# Dependent vias: the first correction to the early-failure scaling law

## Statement

**Conventions.** A chip contains $N$ connections in series, each made of $m$ vias in parallel. It is stored at constant temperature without current, and stress voids open its vias. An open via stays open. A connection opens when the last of its $m$ vias does, and the chip fails when the first connection opens. Every via has the same failure probability $p(t)$, with the early form

$$p=x+O(x^2),\qquad x=(t/\tau)^b ,$$

where $\tau$ is the time scale and $b>0$ the shape parameter of one via. The probability that the chip survives to time $t$ is $S$, and its cumulative hazard is $H=-\ln S$. The Weibull plot is the graph of $\ln H$ against $\ln t$, and its slope $\beta=d\ln H/d\ln t$ is the local shape. The characteristic life $t_c$ is the time at which $H=1$, when a fraction $1-1/e$ of the chips has failed.

**Scaling law.** If all vias fail independently, then for $N\to\infty$ at fixed $H$

$$H=\left(\frac{t}{t_0}\right)^{mb},\qquad t_0=\tau N^{-1/(mb)} . \tag{1}$$

The chip has a Weibull distribution of shape $mb$ and characteristic life $t_0$.

**Assumption examined.** Independence is dropped as follows. The connections form $G$ groups of $n=N/G$ each. The vias of a group share one random, gamma-distributed multiplier of their hazard, of mean 1 and variance $v$, and different groups are independent. One via keeps its early probability $x$, but two vias of the same group have the joint early probability $(1+v)x^2$ in place of $x^2$.

**First correction.** Let $t(H)$ be the time at which the chip reaches the hazard $H$, and $t_{\rm ind}(H)$ the same time for $v=0$. To first order in $v$, and in the limit $x\to0$ that belongs to large $N$,

$$\Delta\equiv\ln\frac{t(H)}{t_{\rm ind}(H)}=\frac{v}{2b}\left[\frac{mH}{G}-(m-1)\right], \tag{2}$$

$$\beta=mb\left[1-\frac{m^2vH}{2G}\right]. \tag{3}$$

The term $mH/G$ lengthens the life and bends the Weibull plot. For large $n$ it comes from dependence between connections. The term $-(m-1)$ comes from dependence between the vias of one connection. It shortens the life by the same factor at every failed fraction and is absent for single vias.

**Size in a test chain.** Take a chain of 1000 single W plugs on Al, so that $m=1$, with $b$ = 1.5 and an assumed variance $v$ = 0.2. If the whole chain is one group, the characteristic life of the model exceeds that of (1) by 7.01 %, and the local shape at that life is 1.36. If each group consists of two plugs on one Al segment, the excess is 0.0133 %.

## Where independence enters

The derivation of (1) multiplies probabilities twice.

The first product runs over the vias of one connection. The connection is open when all $m$ vias are open, and for independent vias this has the probability $q=p^m$.

The second product runs over the connections. The chip survives when all $N$ connections survive, and for independent connections this has the probability $S=(1-q)^N$. The two products together give

$$H=-N\ln\left(1-p^m\right)=Nx^m\,[1+O(x)] . \tag{4}$$

At fixed $H$, the variable $x$ tends to zero like $(H/N)^{1/m}$ as $N$ grows. The bracket then tends to 1, and $Nx^m=(t/t_0)^{mb}$ gives (1).

A calculation at finite $N$ needs the via law beyond its early form. For independent vias the law is taken to be $p=1-e^{-x}$. Then $H=Nh(x)$, where

$$h(x)=-\ln\left[1-\left(1-e^{-x}\right)^m\right] \tag{5}$$

is the cumulative hazard of one connection. This function increases with $x$, is analytic at $x=0$, and has a power series that begins with $x^m$. Differentiating the series term by term gives

$$\frac{xh'}{h}=m+O(x),\qquad \frac{xh''}{h'}=m-1+O(x),$$

with primes denoting derivatives with respect to the argument. For $m=1$, equation (5) reduces to $h=x$, so (1) holds for every $N$ with this via law.

## A model of dependence

The model has three premises.

1. Each group has a multiplier $Z>0$ that is constant in time. The multipliers of different groups are independent and identically distributed, and they are drawn anew for each chip.
2. For a given $Z$, the vias of the group fail independently, each with probability $1-e^{-Zx}$. The group thus has its own time scale $\tau Z^{-1/b}$, and the opening of one via does not change the hazard of another.
3. The multiplier has the gamma density

$$g(z)=\frac{z^{1/v-1}\,e^{-z/v}}{v^{1/v}\,\Gamma(1/v)} .$$

Angle brackets denote averages over $g$. Euler's integral for the gamma function gives, for $s\ge0$ and $r>-1/v$,

$$\left\langle e^{-sZ}\right\rangle=(1+vs)^{-1/v},\qquad \langle Z^r\rangle=\frac{v^r\,\Gamma(1/v+r)}{\Gamma(1/v)} . \tag{6}$$

For a positive integer $r$ the moment is the product $\prod_{j=0}^{r-1}(1+jv)$. Hence $\langle Z\rangle=1$, and the second, third and fourth central moments are $v$, $2v^2$ and $3v^2+6v^3$.

By (6), one via fails with probability

$$p=1-(1+vx)^{-1/v}=x-\tfrac12(1+v)x^2+O(x^3),$$

so the early form behind (1) is retained. Two vias of one group both fail with probability

$$\left\langle\left(1-e^{-Zx}\right)^2\right\rangle=1-2(1+vx)^{-1/v}+(1+2vx)^{-1/v}=(1+v)x^2+O(x^3).$$

The variance $v$ is therefore the fractional excess of early double failures over the product of the single probabilities.

For a given $Z$, both products of the preceding section remain valid inside a group, which survives with probability $e^{-nh(Zx)}$. The average over $Z$ is taken after these products have been formed. Since the groups are independent,

$$S=\left\langle e^{-nh(Zx)}\right\rangle^{G} . \tag{7}$$

The early tail follows by letting $x\to0$ at fixed $N$. With $h(Zx)=Z^mx^m+\dots$, equation (7) gives, for any $v$,

$$1-S=N\langle Z^m\rangle\,x^m\,[1+O(x)] . \tag{8}$$

The limiting shape at early times is still $mb$. The early failed fraction is multiplied by $\langle Z^m\rangle$, which equals 1 for single vias, $1+v$ for double vias and $(1+v)(1+2v)$ for triple vias.

## Proof of the first correction

**The hazard.** Put $f(z)=e^{-nh(zx)}$. By (5), $f$ is a polynomial in $e^{-zx}$, so its fourth derivative is bounded for $z\ge0$. Expand $f$ about $z=1$ by Taylor's theorem, with a remainder of fourth order, and average. The linear term vanishes because $\langle Z\rangle=1$. The cubic term and the remainder are $O(v^2)$ because the third and fourth central moments are. At fixed $N$, $G$ and $x$, therefore,

$$\langle f(Z)\rangle=f(1)+\tfrac12 v f''(1)+O(v^2).$$

Two differentiations give

$$\frac{f''(1)}{f(1)}=n^2x^2h'^2-nx^2h'',$$

where $h'$ and $h''$ are evaluated at $x$. Inserting this in $H=-G\ln\langle f\rangle$ and using $Gn=N$ yields

$$H=Nh+\frac v2\,Nx^2\left(h''-nh'^2\right)+O(v^2). \tag{9}$$

**The life.** Let $x_{\rm ind}$ solve $Nh(x_{\rm ind})=H$ for the chosen $H$. By the definition of $\Delta$, the dependent chip reaches the same hazard at $x=x_{\rm ind}\,e^{b\Delta}$. To first order this displacement changes the leading term of (9) by $Nxh'\,b\Delta$. The change must cancel the term proportional to $v$, and since $h'>0$ the condition can be solved:

$$\Delta=\frac{v}{2b}\left[nxh'-\frac{xh''}{h'}\right]_{x=x_{\rm ind}}+O(v^2). \tag{10}$$

This is the first correction at finite $N$. The first term in the bracket is

$$nxh'=\frac{Nh}{G}\,\frac{xh'}{h}=\frac HG\,[m+O(x)],$$

and the second is $xh''/h'=m-1+O(x)$. In the limit $x\to0$, equation (10) becomes (2).

**The shape.** In the same limit $\ln t=\ln t_0+(\ln H)/(mb)+\Delta$. Differentiating with respect to $\ln H$ gives

$$\frac1\beta=\frac{1}{mb}+\frac{vmH}{2bG}=\frac1{mb}\left[1+\frac{m^2vH}{2G}\right],$$

and inverting to first order in $v$ gives (3).

**Origin of the two terms.** With $y=Nx^m$ and $h$ replaced by its leading term $x^m$, equation (9) reads

$$H=y+\frac{m(m-1)}{2}\,v\,y-\frac{m^2v}{2G}\,y^2 . \tag{11}$$

The term linear in $y$ corrects the first product, $q=p^m$. It reproduces the factor in (8), since $\langle Z^m\rangle=1+\tfrac12m(m-1)v+O(v^2)$. Each of the $\tfrac12m(m-1)$ pairs of vias in a connection adds $v$ to the relative probability that the connection opens.

For large $n$, the term quadratic in $y$ corrects the second product, $S=(1-q)^N$. At leading order in $x$, the openings of two connections of one group have the covariance

$$\left(\langle Z^{2m}\rangle-\langle Z^m\rangle^2\right)x^{2m}=\left[m^2v+O(v^2)\right]x^{2m},$$

in which $m^2$ counts the pairs of vias with one member in each connection. To leading order in $n$ the chip has $N^2/(2G)$ such pairs of connections, and this number times the covariance is the magnitude of the last term of (11). Positive covariance concentrates the open connections on fewer chips, so more chips survive.

For $m\ge2$ the two terms of (2) cancel at $H=G(m-1)/m$. There $h=(m-1)/(mn)$, so the limit $x\to0$ behind (2) requires large $n$. For large $n$ and to first order in $v$, dependence brings failure forward below this hazard and delays it above.

## Single vias at any variance

For $m=1$ the function $h$ is linear, and (6) evaluates the average in (7) for every $N$ and $v$:

$$H=\frac1\varepsilon\ln(1+\varepsilon y),\qquad y=Nx,\qquad \varepsilon=\frac vG . \tag{12}$$

The variance and the number of groups enter through the single ratio $\varepsilon$. Solving for $y$ gives $y=(e^{\varepsilon H}-1)/\varepsilon$, against $y=H$ for $v=0$. With $t\propto y^{1/b}$ and $\beta=b\,(y/H)\,dH/dy$, it follows that

$$\Delta=\frac1b\ln\frac{e^{\varepsilon H}-1}{\varepsilon H},\qquad \beta=b\,\frac{1-e^{-\varepsilon H}}{\varepsilon H} . \tag{13}$$

To first order in $\varepsilon$ these are $\varepsilon H/(2b)$ and $b(1-\varepsilon H/2)$, which are (2) and (3) at $m=1$.

The remainder of the first correction can be bounded. With $a=\varepsilon H$,

$$\frac{e^a-1}{a}=e^{a/2}\,\frac{\sinh(a/2)}{a/2} .$$

The inequality $(2j+1)!\ge6^j\,j!$, applied to the power series term by term, gives $1\le(\sinh u)/u\le e^{u^2/6}$. Setting $u=a/2$ and taking logarithms,

$$0\le\Delta-\frac{\varepsilon H}{2b}\le\frac{(\varepsilon H)^2}{24\,b} . \tag{14}$$

The first correction thus underestimates $\Delta$, by at most a fraction $\varepsilon H/12$ of its own value.

The ratio $\beta/b$ in (13) equals $\int_0^1e^{-as}\,ds$, which decreases from 1 as $a$ grows. The Weibull plot of a chain of dependent single vias is therefore concave, with slope $b$ in the early limit and a smaller slope at every positive hazard.

## Size of the correction in the test chain

The chain has $N$ = 1000 single W plugs on Al and $b$ = 1.5. Equation (1) gives it the shape 1.5 and the characteristic life $t_0$ = 0.0100 $\tau$. The corrections are ratios of times and do not depend on $\tau$. They rest on the assumed variance $v$ = 0.2 and on an assumed grouping, so they are properties of the model.

**The variance as a scatter of stress.** By (6), the variance of $\ln Z$ is the second derivative of $\ln\langle Z^r\rangle$ at $r=0$, which is the trigamma function $\psi'(1/v)$. The logarithm of the group time scale $\tau Z^{-1/b}$ then has the standard deviation $\sqrt{\psi'(1/v)}/b$ = 0.314. Suppose that this time scale varies as $\sigma^{-k}$, where $\sigma$ is the tensile hydrostatic stress in the Al under the plugs of the group, with an assumed exponent $k$ = 2. The assumed variance then corresponds to a standard deviation of 0.157 in $\ln\sigma$ from group to group.

**Life and shape.** The table gives $\Delta$ and $\beta$ at the characteristic life, $H=1$, for four assumed groupings.

| Plugs sharing one multiplier | $G$ | $\Delta$, first order (2) | $\Delta$, closed form (13) | $\beta$, closed form (13) |
|---|---|---|---|---|
| whole chain | 1 | 0.06667 | 0.06778 | 1.3595 |
| blocks of 100 | 10 | 0.006667 | 0.006678 | 1.4851 |
| two on one Al segment | 500 | 1.333 × 10⁻⁴ | 1.333 × 10⁻⁴ | 1.4997 |
| each plug alone | 1000 | 6.667 × 10⁻⁵ | 6.667 × 10⁻⁵ | 1.4999 |

The largest correction belongs to the chain that forms one group. Its characteristic life is 0.01070 $\tau$. The closed form of $\Delta$ exceeds the first-order value by 1.666 % of the latter, within the bound of 1.667 % set by (14). The first-order shape (3) is 1.35, against 1.36 from the closed form.

In the last row the plugs are independent. Its nonzero entry, $v/(2bN)$ to first order, arises because averaging over $Z$ changes the term of order $x^2$ in the law of one via. Subtracting this row isolates the effect of dependence at a fixed single-via law:

$$\Delta_{\rm dep}=\frac{v}{2b}\left(\frac1G-\frac1N\right)=\frac{v\,(n-1)}{2bN} .$$

This is proportional to the number $n-1$ of other plugs with which a plug shares its multiplier. It equals 0.0666 for the whole chain and 6.67 × 10⁻⁵ for pairs on one segment.

**Chain length.** If each chain is one group whatever its length, $\varepsilon=v$ does not depend on $N$. Equation (13) then leaves the scaling $t_c\propto N^{-1/b}$ intact. A comparison of chain lengths returns the exponent $b$, while the slope of one Weibull plot at $t_c$ returns $b(1-e^{-v})/v$. The ratio of this slope to $b$ decreases monotonically with $v$ and so determines it.

**Extrapolation to a small failed fraction.** Take the chain as one group and a target fraction $F_*$ = 0.0001, with $H_*=-\ln(1-F_*)$. At this hazard (13) gives $\Delta$ = 6.67 × 10⁻⁶, so (1) with the true $\tau$ and $b$ is in error by that relative amount. An extrapolation that starts from the characteristic life carries the correction at $H=1$ into the tail.

- A straight line of slope $b$ through the characteristic life predicts the time $t_cH_*^{1/b}$. This is 1.07 times the model's time $t(H_*)$.
- The tangent at the characteristic life, with slope $\beta_c$ = 1.36, predicts $t_cH_*^{1/\beta_c}$. This is 0.567 times $t(H_*)$.

The directions of both errors follow from the concavity of the plot. Before $t_c$ the line of slope $b$ lies below the curve and reaches $H_*$ too late. The tangent lies above the curve and reaches $H_*$ too early.

## Consequence for doubled plugs

Let each of the 1000 connections now have two plugs, with the same $b$ and $v$. Equation (1) gives the shape 3.0 and $t_0$ = 0.100 $\tau$. For $m=2$ and $p=1-e^{-x}$, equation (5) gives

$$h'=\frac{2p}{1+p},\qquad h''=\frac{2(1-p)}{(1+p)^2} .$$

Independent plugs reach $H=1$ at $p=\sqrt{1-e^{-1/N}}$, that is at $x_{\rm ind}$ = 0.0321. The table compares three values of $\Delta$ at $H=1$. The last column comes from solving $S=1/e$ numerically with (7).

| Plugs sharing one multiplier | $G$ | large $N$, (2) | finite $N$, (10) | full model, (7) |
|---|---|---|---|---|
| whole chip | 1 | 0.0667 | 0.0677 | 0.0731 |
| the two of one connection | 1000 | −0.0665 | −0.0635 | −0.0578 |

The step from (2) to (10) restores the terms of higher order in $x$, and the step from (10) to (7) restores those of higher order in $v$. The sign of the correction depends on the grouping. A multiplier common to the chip lengthens the characteristic life, and a multiplier common to the two plugs of a connection shortens it.

The number of groups $G$ runs in the figure from 1 to $N$ = 1000, with $\Delta$ taken at $H=1$ for $b$ = 1.5 and $v$ = 0.2, and with the two full-model values of the table as points. For double plugs the correction changes sign near $G=2$ and then levels off, in the large-$N$ form (2) toward $-v/(2b)$ = −0.0667, as only the dependence within a connection remains. For single plugs that term is absent, so the correction stays positive and falls toward zero.

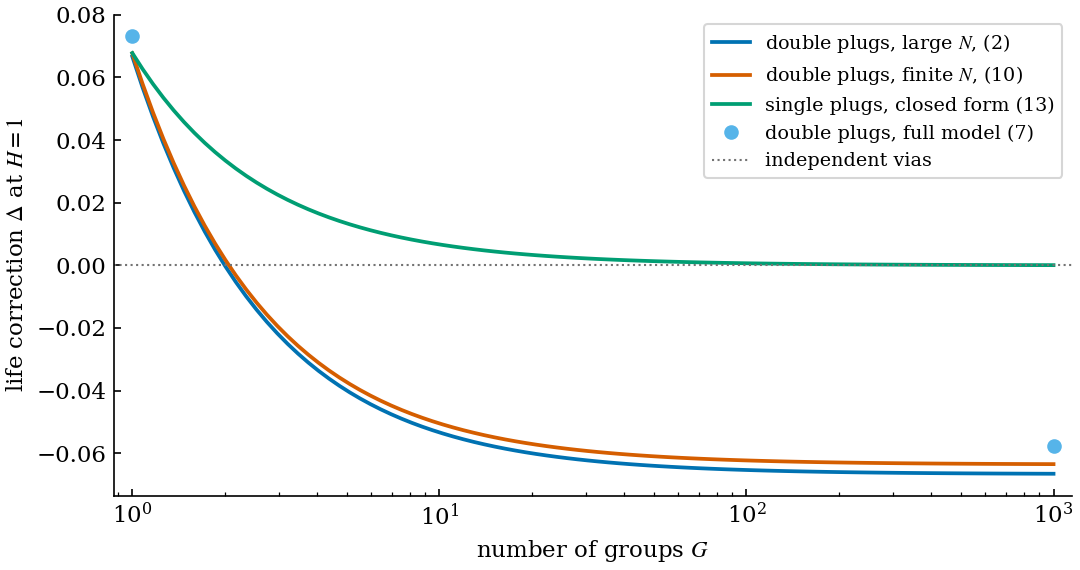

Suppose finally that the single-plug chain is used to predict the early failures of the double-plug chip, with independence assumed at both stages. Reading the chain's characteristic life through (1) gives the apparent time scale

$$\tau_{\rm app}=t_cN^{1/b}=\tau\left(\frac{e^\varepsilon-1}{\varepsilon}\right)^{1/b},$$

where $\varepsilon$ belongs to the chain. The predicted early failed fraction of the double-plug chip is $N(t/\tau_{\rm app})^{2b}$, whereas (8) gives $(1+v)N(t/\tau)^{2b}$. As $t\to0$ their ratio tends to

$$\frac{F_{\rm model}}{F_{\rm predicted}}=(1+v)\left(\frac{e^\varepsilon-1}{\varepsilon}\right)^2 . \tag{15}$$

For a multiplier common to the whole chain or chip, the ratio is 1.47. For a multiplier common to two plugs on one Al segment, which lie in series in the chain and in parallel in the redundant connection, it is 1.20. A multiplier shared by such pairs thus lengthens the characteristic life of the single-plug chain by 0.0133 % relative to (1), yet it raises the early failed fraction of the double-plug chip by 20.0 % above the prediction made from that chain.